A figure of this type divides an estimate by the true value, so a perfect formula would lie on the dotted line at 1. To find where a formula is good enough, choose a tolerance, then look for the energy beyond which the curve stays inside it. Merely crossing the band doesn't count.

Here the estimated quantity is $S$, the density of free carriers divided by their optical mass. The spectra come from a model of a transparent conductor, $\sigma=\sigma_1+i\sigma_2=S/(\Gamma-i\omega)$, whose scattering rate $\mathrm{Re}\,\Gamma$ falls from 0.15 to 0.05 eV around 0.8 eV. Only the carriers' part of the conductivity is included.

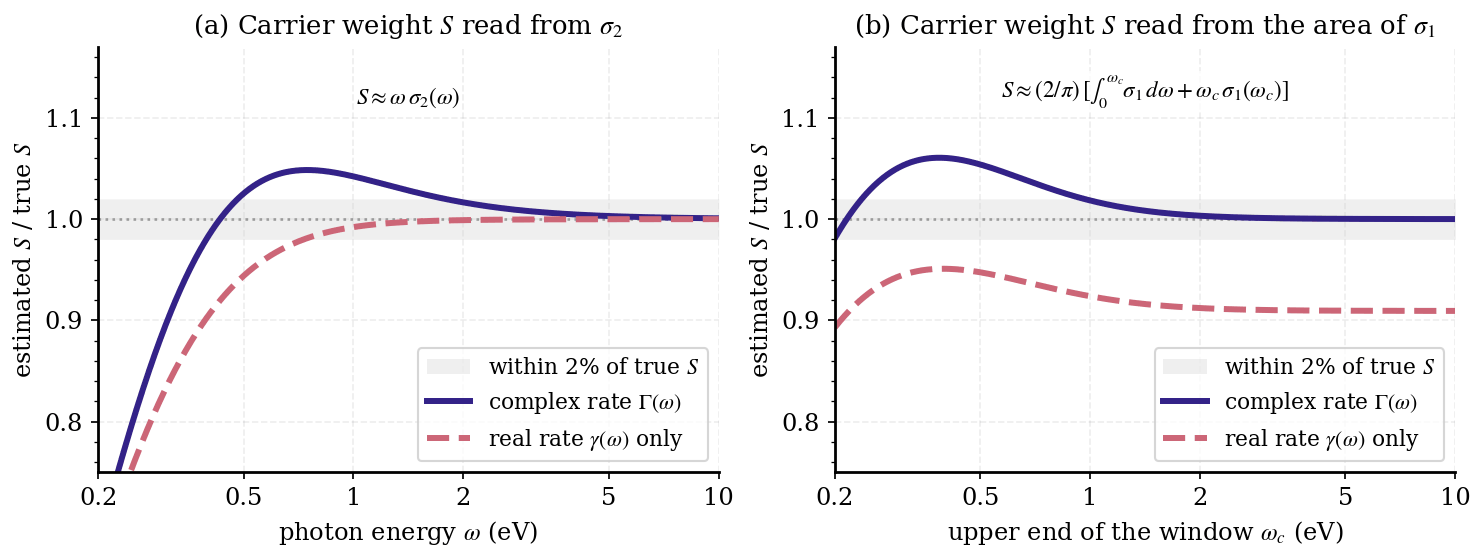

**Step 1: find the range.** Follow the solid curve in (a) from the left. It shoots up through the grey band below 0.5 eV, where two errors of opposite sign happen to cancel. It returns near 1.8 eV and stays. So $S\approx\omega\sigma_2$ is good to 2% from about 1.8 eV to the end of the axis at 10 eV. In (b), the area formula qualifies from a window end of about 1 eV.

**Step 2: explain the edge.** On the falling side in (a), the relative excess is close to

$$\frac{\mathrm{Im}\,\Gamma}{\omega}=\frac{0.08}{0.64+\omega^2}\quad(\omega\text{ in eV}).$$

Setting this to 0.02 gives $\omega^2=3.36$, so $\omega\approx1.8$ eV, as read. For a 1% tolerance, the same sum moves the edge to 2.7 eV.

**Step 3: compare the panels.** The dashed curves keep only the real part of $\Gamma$, which violates causality. In (a) this spectrum stays inside the band from about 0.7 eV, a wider range than the solid one has. In (b) it levels off outside, and widening the window doesn't help. Read its height at the right edge: a carrier density taken from that area, with the mass known, is wrong by the same factor.

**Step 4: limit the range.** In a real oxide, absorption between bands also contributes. Both ranges hold only where that contribution is negligible or has been subtracted accurately.